Appendix: Response of frit advance in a wafer gap

Question

A model bismuth borate frit melt of viscosity η = 1000 Pa s enters a horizontal gap h = 5 µm between two parallel wafers from a reservoir. Its surface tension γ = 0.2 N/m and its contact angle θ = 30° on both walls are assumed. The gas ahead of the melt is at the reservoir pressure. How does the distance x reached after t = 600 s respond if one of these conditions is changed and the others are kept?

(a) The gap is 10 µm.
(b) The viscosity is 4000 Pa s.
(c) The contact angle on one wall is 120°.
(d) The gas is held 30 kPa above the reservoir pressure.

Premises and result

The melt is Newtonian, the flow is one-dimensional and without slip, and the contact angles are constant. Inertia, gravity and entrance losses are left out. The reservoir pressure is constant, and x = 0 at t = 0.

The meniscus is a circular arc of radius R that meets the walls at θ₁ and θ₂, so h = R(cos θ₁ + cos θ₂). The capillary pressure γ/R is therefore

p_c = γ(cos θ₁ + cos θ₂)/h.

If the gas pressure exceeds the reservoir pressure by b, the pressure drop along the melt is p_c − b. With z measured from one wall, the velocity profile is

u(z) = (p_c − b) z(h − z)/(2ηx),

and its mean over the gap is the speed of the front:

dx/dt = h²(p_c − b)/(12ηx).

For p_c > b, integration gives

x² = h²(p_c − b)t/(6η).

With equal angles and b = 0 this becomes

x² = γh cos θ t/(3η).

Prediction by reasoning

(a) Farther. Doubling h halves the capillary pressure, but the mean speed per unit pressure gradient grows as h², hence fourfold. At equal x the front moves twice as fast, so x² doubles and x grows by √2.

(b) Less far. Four times the viscosity gives a quarter of the speed at equal x, so x halves.

(c) Less far, but the melt still enters. The changed wall contributes a negative cosine, yet the sum of the two cosines stays positive. The distance is multiplied by √[(cos θ₁ + cos θ₂)/(2 cos θ)].

(d) Less far. The excess gas pressure is subtracted from the capillary pressure, which is larger. The distance is multiplied by √(1 − b/p_c).

Calculation

In the initial state p_c = 69.3 kPa and x = 0.416 mm. The full formula, evaluated anew for each change, gives:

Change | x in mm | ratio to initial x
(a) wider gap | 0.589 | 1.41
(b) higher viscosity | 0.208 | 0.500
(c) one wall changed | 0.191 | 0.460
(d) excess gas pressure | 0.313 | 0.753

The signs and ratios agree with the predictions. Of the three changes that shorten the advance, the one on a single wall acts most strongly and the gas pressure least. The distances in mm depend on the assumed γ and θ. The ratios in (a) and (b) do not, since γ and cos θ cancel there.

With the excess gas pressure of (d), the distance passes through a maximum as the gap widens, while the other three curves keep rising. Plotted is x after t = 600 s against h, for the initial η = 1000 Pa s, γ = 0.2 N/m, θ = 30° and b = 0, and with the changes (b), (c) and (d) made one at a time. Widening the gap from 5 to 10 µm thus carries the melt farther in the first three cases, but less far against the excess gas pressure.

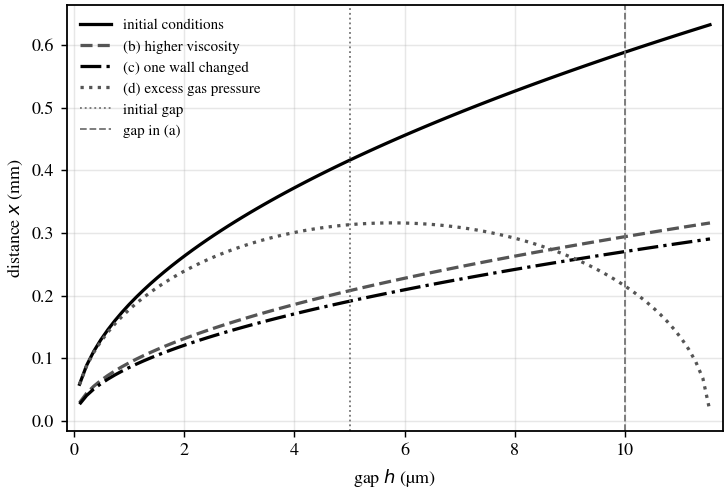

